\section*{Response of the triple-dipole energy: the Midzuno--Kihara relation and its combination rule}

Three hydrogen atoms occupy the corners of an equilateral triangle. One condition at a time is changed: the excitation frequency of one atom, its polarisability, the nuclear charges, the width of the spectrum, the shape of the triangle, the surrounding medium. The sign and size of the effect on the three-body dispersion energy are first predicted and then calculated.

\subsection*{Premises and conventions}

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with energies in $E_h$ and lengths in $a_0$. The atoms $A$, $B$, $C$ have fixed nuclei and spherical, orbitally nondegenerate ground states. They interact through the instantaneous dipole--dipole coupling, treated as a perturbation. Overlap, exchange, higher multipoles and retardation are left out.

An atom with excitation energies $w_k$ and oscillator strengths $f_k$ has, at imaginary frequency $iu$, the polarisability
\begin{equation}
\alpha(iu)=\sum_k b_k\,\frac{w_k^2}{w_k^2+u^2},\qquad b_k=\frac{f_k}{w_k^2}>0 .
\label{eq:spec}
\end{equation}
The sum includes the continuum. Without an argument, $\alpha=\sum_k b_k$ is the static value. Second order gives the pair energy $E_2$. The third-order term that contains all three atoms is the Axilrod--Teller--Muto energy $E_3$:
\begin{equation}
E_2=-\sum_{X<Y}\frac{C_6^{XY}}{R_{XY}^6},\qquad
E_3=C_9^{ABC}\,\frac{1+3\cos\theta_A\cos\theta_B\cos\theta_C}{R_{AB}^3R_{BC}^3R_{CA}^3}.
\label{eq:energies}
\end{equation}
Here $\theta_X$ is the interior angle of the triangle at $X$. The coefficients are the Casimir--Polder integrals
\begin{equation}
C_6^{XY}=\frac{3}{\pi}\int_0^\infty\alpha_X(iu)\alpha_Y(iu)\,du,\qquad
C_9^{ABC}=\frac{3}{\pi}\int_0^\infty\alpha_A(iu)\alpha_B(iu)\alpha_C(iu)\,du .
\label{eq:cp}
\end{equation}
Both are positive.

\subsection*{The relation and the combination rule}

Closing the contour in the upper half plane gives, for positive $x,y,z$,
\begin{align}
\int_0^\infty\frac{x^2y^2\,du}{(x^2+u^2)(y^2+u^2)}&=\frac{\pi}{2}\,h(x,y),\label{eq:I2}\\
\int_0^\infty\frac{x^2y^2z^2\,du}{(x^2+u^2)(y^2+u^2)(z^2+u^2)}&=\frac{\pi}{2}\,F(x,y,z),\label{eq:I3}
\end{align}
where
\begin{equation}
h(x,y)=\frac{xy}{x+y},\qquad F(x,y,z)=\frac{xyz\,(x+y+z)}{(x+y)(y+z)(z+x)} .
\end{equation}
Now give each atom one pole, $\alpha_X(iu)=\alpha_Xw_X^2/(w_X^2+u^2)$. Then
\begin{equation}
C_6^{XX}=\frac34\,\alpha_X^2w_X,\qquad
C_9^{ABC}=\frac32\,\alpha_A\alpha_B\alpha_C\,F(w_A,w_B,w_C).
\label{eq:onepole}
\end{equation}
For like atoms $F(w,w,w)=3w/8$. Eliminating $w$ gives the Midzuno--Kihara relation
\begin{equation}
C_9=\frac{9}{16}\,\alpha^3w=\frac34\,\alpha\,C_6 .
\label{eq:mk}
\end{equation}
For unlike atoms define
\begin{equation}
S_A=C_6^{AA}\,\frac{\alpha_B\alpha_C}{\alpha_A}=\frac34\,\alpha_A\alpha_B\alpha_C\,w_A ,
\end{equation}
and $S_B$, $S_C$ cyclically. The three $S_X$ are the three $w_X$ times a common factor. Since $F$ is homogeneous of degree one, that factor can be taken inside $F$ in (\ref{eq:onepole}), which yields the combination rule
\begin{equation}
C_9^{ABC}=\frac{2\,S_AS_BS_C\,(S_A+S_B+S_C)}{(S_A+S_B)(S_B+S_C)(S_C+S_A)} .
\label{eq:rule}
\end{equation}

The tool for predictions is the differential of this rule. By Euler's theorem the three logarithmic derivatives of $F$ add up to one. At equal arguments they are equal by symmetry, so each is $1/3$. Around a trio of like atoms, therefore,
\begin{equation}
d\ln C_9=\sum_X\Big(d\ln\alpha_X+\frac13\,d\ln w_X\Big)
=\frac13\sum_X\Big(d\ln\alpha_X+d\ln C_6^{XX}\Big).
\label{eq:lin}
\end{equation}
The second form uses $w_X=4C_6^{XX}/(3\alpha_X^2)$.

\subsection*{The starting point: three hydrogen atoms}

The dipole operator connects the $1s$ state $\psi_0$, of energy $-1/2$, to $p$ states. On their reduced radial functions the excitation energy is represented by
\begin{equation}
K=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r+\frac12 .
\end{equation}
Take the basis, with associated Laguerre polynomials $L_n^{(3)}$,
\begin{equation}
\chi_n=4\sqrt{\frac{n!}{(n+1)(n+3)!}}\;r^2e^{-r}L_n^{(3)}(2r),\qquad n=0,\dots,N-1 .
\end{equation}
Laguerre's equation gives $K\chi_n=(n+1)\chi_n/r$, and orthogonality then gives $\langle\chi_m|K|\chi_n\rangle=\delta_{mn}$. By the three-term recurrence the overlap matrix $M_{mn}=\langle\chi_m|\chi_n\rangle$ is tridiagonal:
\begin{equation}
M_{nn}=\frac{n+2}{n+1},\qquad M_{n,n+1}=M_{n+1,n}=-\frac12\sqrt{\frac{n+4}{n+2}} .
\end{equation}
The Rayleigh--Ritz problem becomes $Mv_k=v_k/w_k$. A unit eigenvector $v_k$ belongs to the normalised state $\sqrt{w_k}\sum_nv_{kn}\chi_n$. The radial part of $z\psi_0$ is $\chi_0/\sqrt2$, so $f_k=2w_k|\langle k|z|\psi_0\rangle|^2=v_{k0}^2$. For every $N\ge2$ it follows that
\begin{equation}
\alpha=\sum_kb_k=(M^2)_{00}=\frac92,\qquad
\sum_kb_kw_k=M_{00}=2,\qquad \sum_kb_kw_k^2=1 .
\label{eq:moments}
\end{equation}
Inserting the poles for $N=6$ into (\ref{eq:spec}) and (\ref{eq:cp}) gives
\begin{equation}
C_6=6.499,\qquad C_9=21.64.
\end{equation}
With $N=4$ both numbers are reproduced to a relative accuracy of $4.3 \times 10^{-6}$. Results from the $N=6$ spectrum are called many-pole values below.

The single pole with the same $\alpha$ and $C_6$ lies at $w=0.4279$, and (\ref{eq:mk}) gives
\begin{equation}
C_9^0=\frac34\,\alpha\,C_6=21.93,
\end{equation}
which is $1.35$\,\% above the many-pole value. This $C_9^0$ is the reference for all changes. At fixed geometry $E_3$ changes by the same factor as $C_9$.

\subsection*{Change 1: the frequency of one atom}

Multiply $w_C$ by $\lambda$ and keep all static polarisabilities.

\emph{Reasoning.} A higher pole raises $\alpha_C(iu)$ at every $u>0$, so $C_9$ rises. By (\ref{eq:lin}) its relative change is one third of that of $w_C$: an increase of $10$\,\% should give about $3.3$\,\%. The gain has a ceiling. Since $\alpha_C(iu)\le\alpha$, equation (\ref{eq:cp}) gives $C_9\le\alpha C_6=\frac43C_9^0$.

\emph{Calculation.} Equation (\ref{eq:onepole}) with frequencies $w,w,\lambda w$ gives
\begin{equation}
\frac{C_9}{C_9^0}=g(\lambda),\qquad
g(\lambda)=\frac83\,F(1,1,\lambda)=\frac43\left[1-\frac1{(1+\lambda)^2}\right].
\label{eq:g}
\end{equation}
This function increases monotonically, has $g'(1)=1/3$, and tends to $4/3$. The increase of $10$\,\% in $w_C$ raises $C_9$ by $3.1$\,\%. Doubling $w_C$ raises it by $18.5$\,\%, whereas halving $w_C$ lowers it by $25.9$\,\%. For $\lambda\to\infty$ atom $C$ responds with its static polarisability over the whole range of $u$ in which its partners contribute, and the ceiling is approached.

\subsection*{Change 2: the polarisability of one atom}

Multiply $\alpha_C$ by $s$. The question is incomplete until a second property of $C$ is held fixed. Let $w_C$ change by $s^{-p}$. Then $p=0$ keeps the frequency, $p=1/2$ keeps the oscillator strength $\alpha_Cw_C^2$, and $p=2$ keeps the pair coefficient $C_6^{CC}$.

\emph{Reasoning.} The polarisability enters (\ref{eq:lin}) with weight one and the frequency with weight one third, so
\begin{equation}
\frac{d\ln C_9}{d\ln s}\bigg|_{s=1}=1-\frac p3 .
\end{equation}
A small increase of $\alpha_C$ raises $C_9$ in all three cases, with slopes $1$, $5/6$ and $1/3$. For large $s$ and $p>0$ the pole of $C$ sinks far below those of its partners. The integral (\ref{eq:cp}) then becomes proportional to the area under $\alpha_C(iu)$, which is $\frac\pi2\alpha_Cw_C\propto s^{1-p}$. For $p=2$ this area shrinks, so the response must pass through a maximum and change sign.

\emph{Calculation.} From (\ref{eq:onepole}) and (\ref{eq:g}), $C_9/C_9^0=s\,g(s^{-p})$. The table lists the change of $C_9$ in per cent.
\begin{center}
\begin{tabular}{lccc}
held fixed & linear estimate, $s=1.1$ & rule, $s=1.1$ & rule, $s=2$\\ \hline
$w_C$ & $10.0$ & $10.0$ & $100.0$\\
$\alpha_Cw_C^2$ & $8.3$ & $8.2$ & $75.2$\\
$C_6^{CC}$ & $3.3$ & $2.7$ & $-4.0$
\end{tabular}
\end{center}
For $p=2$,
\begin{equation}
\frac{C_9}{C_9^0}=\frac{4s\,(1+2s^2)}{3\,(1+s^2)^2}.
\end{equation}
The derivative vanishes where $2s^4-3s^2-1=0$, that is, at $s=1.33$. The largest gain is $5.0$\,\%. At $s=2$ the ratio is $24/25$: doubling the polarisability of one atom at fixed $C_6^{CC}$ lowers the three-body coefficient.

The factor $s$ on $\alpha_C$ is varied in the figure, which shows $C_9/C_9^0=s\,g(s^{-p})$ on logarithmic axes for the three choices of $p$, with atoms $A$ and $B$ unchanged. The curves cross at $s=1$ with the slopes $1$, $5/6$ and $1/3$. At fixed frequency or oscillator strength the coefficient keeps rising, whereas at fixed $C_6^{CC}$ it passes through its maximum at $s=1.33$ and then falls, eventually as $1/s$.

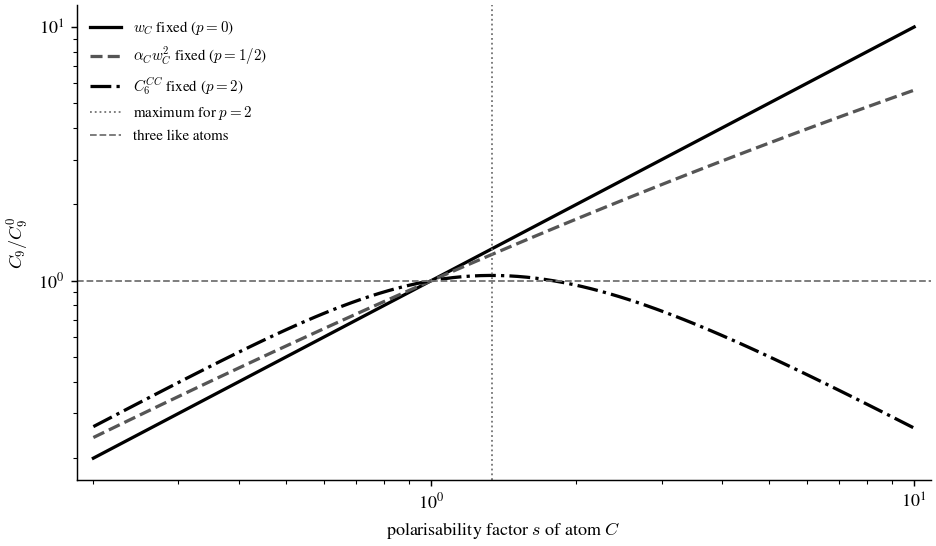

\subsection*{Change 3: the nuclear charges}

Replace atoms by one-electron ions of nuclear charge $Z$. The Coulomb and induction energies of the net charges are separate terms. The quantity followed here is the dispersion coefficient (\ref{eq:cp}) of the unperturbed ions. The substitution $r\to r/Z$ multiplies all excitation energies by $Z^2$ and leaves the oscillator strengths unchanged, so
\begin{equation}
\alpha_Z(iu)=Z^{-4}\,\alpha(iu/Z^2),\qquad C_6^{ZZ}=Z^{-6}C_6 .
\label{eq:Z}
\end{equation}

\emph{Reasoning.} The smaller polarisability contributes the exponent $-4$ to (\ref{eq:lin}), and the higher frequency contributes $+2/3$. The coefficient falls, with exponent $-10/3$ for each centre:
\begin{equation}
C_9^{ABC}\approx C_9^0\,(Z_AZ_BZ_C)^{-10/3}.
\label{eq:est}
\end{equation}
The right side is the geometric mean of the three like-atom coefficients $C_9^0Z^{-10}$. By H\"older's inequality, the integral of a product of three positive functions does not exceed the geometric mean of the integrals of their cubes. Hence (\ref{eq:est}) is an upper bound to the combination rule, attained for equal charges.

\emph{Calculation.} Here $S_A=\alpha C_6Z_A^2/(Z_AZ_BZ_C)^4$, and (\ref{eq:rule}) becomes
\begin{equation}
\frac{C_9^{ABC}}{C_9^0}=\frac83\,\frac{F(Z_A^2,Z_B^2,Z_C^2)}{(Z_AZ_BZ_C)^4}.
\end{equation}
One He$^+$ in place of one H gives $g(4)/16=2/25$. The polarisability costs a factor of 16, and the frequency returns a factor of $32/25$. The many-pole values follow from (\ref{eq:Z}) in (\ref{eq:cp}). The last column is the deviation of the rule from them.
\begin{center}
\begin{tabular}{lcccc}
centres & estimate (\ref{eq:est}) & rule (\ref{eq:rule}) & many-pole & deviation in \%\\ \hline
H, H, H & $21.93$ & $21.93$ & $21.64$ & $1.35$\\
H, H, He$^+$ & $2.176$ & $1.755$ & $1.745$ & $0.57$\\
H, H, Li$^{2+}$ & $0.5633$ & $0.3574$ & $0.3568$ & $0.19$\\
H, He$^+$, Li$^{2+}$ & $0.05588$ & $0.03499$ & $0.03524$ & $-0.70$\\
He$^+$, He$^+$, He$^+$ & $0.02142$ & $0.02142$ & $0.02114$ & $1.35$
\end{tabular}
\end{center}
Over three orders of magnitude in $C_9$ the largest deviation in the table is $1.35$\,\%. The first and last rows have the same deviation because both calculations scale as $Z^{-10}$. For unlike centres the deviation takes either sign, so the combination rule is no bound on the many-pole coefficient.

\subsection*{Change 4: the width of the spectrum}

Return to like atoms. Spread the single pole into several while $\alpha$ and $C_6$ stay fixed. The response is measured by $\rho=C_9/(\frac34\alpha C_6)$.

\emph{Reasoning.} Strength moved to higher frequency gives $\alpha(iu)$ a longer tail. The area under its square is fixed, so the tail is paid for by lower values at small $u$. The cube weights this region, where $\alpha(iu)$ is large, more heavily than the square does. Thus $C_9$ should fall. To first order, displacing the poles is equivalent to shifting one pole to their mean, which leaves $\rho=1$. The effect should therefore be of second order in the width.

\emph{Calculation.} Insert (\ref{eq:spec}) into (\ref{eq:cp}) and use (\ref{eq:I2}) and (\ref{eq:I3}):
\begin{equation}
C_6=\frac32\sum_{ij}b_ib_j\,h(w_i,w_j),\qquad
C_9=\frac32\sum_{ijk}b_ib_jb_k\,F(w_i,w_j,w_k).
\label{eq:sums}
\end{equation}
Multiply $C_6$ by $\frac34\sum_kb_k$ and symmetrise in the three indices. The summand of the difference contains
\begin{equation}
\frac{h(x,y)+h(y,z)+h(z,x)}{4}-F(x,y,z)
=\frac{x^2(y-z)^2+y^2(z-x)^2+z^2(x-y)^2}{8\,(x+y)(y+z)(z+x)} .
\end{equation}
The three terms on the right contribute equally to the sum, so
\begin{equation}
\frac34\,\alpha C_6-C_9=\frac9{16}\sum_{ijk}
\frac{b_ib_jb_k\,w_i^2\,(w_j-w_k)^2}{(w_i+w_j)(w_j+w_k)(w_k+w_i)}\ \ge\ 0 .
\label{eq:bound}
\end{equation}
For like atoms the Midzuno--Kihara value is an upper bound, reached when all poles coincide. This fixes the sign of the deviation found for hydrogen.

For the size, let $\bar w$ be the mean and $\sigma^2\bar w^2$ the variance of the $w_k$ with weights $b_k/\alpha$. The weighted mean of $(w_j-w_k)^2$ is $2\sigma^2\bar w^2$. For a narrow spectrum put $\bar w$ in the remaining factors of (\ref{eq:bound}). To leading order,
\begin{equation}
1-\rho\simeq\frac{\sigma^2}{4}.
\label{eq:width}
\end{equation}
Two poles of equal weight at $\bar w(1\pm\delta)$, with $0<\delta<1$, have $\sigma=\delta$. For them (\ref{eq:sums}) gives
\begin{equation}
C_6=\frac34\alpha^2\bar w\Big(1-\frac{\delta^2}2\Big),\qquad
C_9=\frac9{16}\alpha^3\bar w\Big(1-\frac{3\delta^2}4\Big),\qquad
1-\rho=\frac{\delta^2}{4-2\delta^2}.
\end{equation}
The choice $\bar w=w/(1-\delta^2/2)$ keeps $C_6$ fixed. At $\delta=0.5$ the coefficient $C_9$ falls by $7.14$\,\%, against $6.25$\,\% from (\ref{eq:width}).

For hydrogen the moments (\ref{eq:moments}) give $\bar w=4/9$ and $\sigma^2=1/8$. The narrow-spectrum formula predicts a fall of $3.1$\,\%, and the many-pole value is $1-\rho=1.3$\,\%. The prediction has the right sign and is too large by a factor of $2.3$.

\subsection*{Change 5: the shape of the triangle}

Keep two sides at length $R$ and open the angle $\theta$ between them from $\pi/3$ to $\pi$.

\emph{Reasoning.} The coefficient $C_9$ is positive and independent of geometry, so the angular factor in (\ref{eq:energies}) decides the sign. In the equilateral triangle it is $11/8$, and $E_3$ is repulsive. On a line the cosines are $-1,1,1$, the factor is $-2$, and $E_3$ is attractive. The third side has doubled, which costs a factor of 8. The energy should reverse its sign and shrink to $2/11$ of its magnitude. At a right angle the factor is still $1$, so the reversal needs an obtuse triangle.

\emph{Calculation.} The third side is $2R\sin(\theta/2)$, and each base angle has the cosine $\sin(\theta/2)$. Hence
\begin{equation}
E_3=\frac{C_9}{R^9}\,G(\theta),\qquad
G(\theta)=\frac{1+\frac32\cos\theta\,(1-\cos\theta)}{8\sin^3(\theta/2)} .
\end{equation}
The end values are $G(\pi/3)=11/8$ and $G(\pi)=-1/4$, in the predicted ratio. The zero lies at $\cos\theta=(3-\sqrt{33})/6$, or $\theta=117.2^\circ$. With (\ref{eq:mk}) the pair coefficient cancels from the ratio of three-body to pair energy:
\begin{equation}
\frac{E_3}{E_2}=-\frac{3\alpha}{4R^3}\,\frac{G(\theta)}{2+[2\sin(\theta/2)]^{-6}} .
\label{eq:ratio}
\end{equation}
This equals $-\frac{11}{32}\alpha/R^3$ for the equilateral triangle and $+\frac4{43}\alpha/R^3$ for the line. At $R=10\,a_0$ the three-body term weakens the pair attraction of the triangle by $0.155$\,\% and strengthens that of the line by $0.0419$\,\%.

\subsection*{Change 6: the medium}

Replace the atoms by three neutral donors in a model semiconductor. Each binds one electron in a single isotropic parabolic band of mass $\mu m_e$. All Coulomb interactions are divided by a frequency-independent relative permittivity $\varepsilon$. The assumed model parameters are $\mu=0.2$ and $\varepsilon=12$. The donor Hamiltonian $-\nabla^2/(2\mu)-1/(\varepsilon r)$ is that of hydrogen in the units
\begin{equation}
a^*=\frac{\varepsilon}{\mu}\,a_0=3.18\ \mathrm{nm},\qquad
E^*=\frac{\mu}{\varepsilon^2}\,E_h=37.8\ \mathrm{meV}.
\end{equation}
Now raise $\varepsilon$ or $\mu$ at fixed donor positions.

\emph{Reasoning.} Screening weakens each of the three dipole couplings in $E_3$, which gives $\varepsilon^{-3}$. It also loosens the binding. The dipole induced per unit macroscopic field scales as $a^{*2}/E^*\propto\varepsilon^4/\mu^3$, and the frequency scales as $\mu/\varepsilon^2$. By (\ref{eq:lin}) the net exponent of $\varepsilon$ is $12-2-3=7$, so stronger screening increases the three-body energy. The exponent of $\mu$ is $-9+1=-8$, so a heavier electron decreases it.

\emph{Calculation.} In atomic units the donor has $\alpha^*=\alpha\varepsilon^4/\mu^3$ and $w^*=w\mu/\varepsilon^2$. Include one factor $1/\varepsilon$ per coupling in the coefficients of (\ref{eq:energies}):
\begin{equation}
C_6^*=\frac{3\alpha^{*2}w^*}{4\varepsilon^2}=\frac{\varepsilon^4}{\mu^5}\,C_6,\qquad
C_9^*=\frac{9\alpha^{*3}w^*}{16\varepsilon^3}=\frac34\,\frac{\alpha^*}{\varepsilon}\,C_6^*=\frac{\varepsilon^7}{\mu^8}\,C_9^0 .
\end{equation}
The Midzuno--Kihara relation and (\ref{eq:ratio}) keep their form, with $\alpha$ replaced by the volume $\alpha^*/\varepsilon=\frac92a^{*3}$. For an equilateral triangle of side $30$ nm the model gives $E_2=-0.00104$ meV and $E_3=1.90 \times 10^{-6}$ meV. The three-body term cancels $0.183$\,\% of the pair attraction.

Raising $\varepsilon$ by $10$\,\% multiplies $E_3$ by $1.95$ and $E_2$ by $1.46$. Raising $\mu$ by the same percentage multiplies $E_3$ by $0.467$ and $E_2$ by $0.621$. The ratio $E_3/E_2$ follows $(a^*/R)^3$: it grows by a factor of $1.33$ in the first case and shrinks by that factor in the second.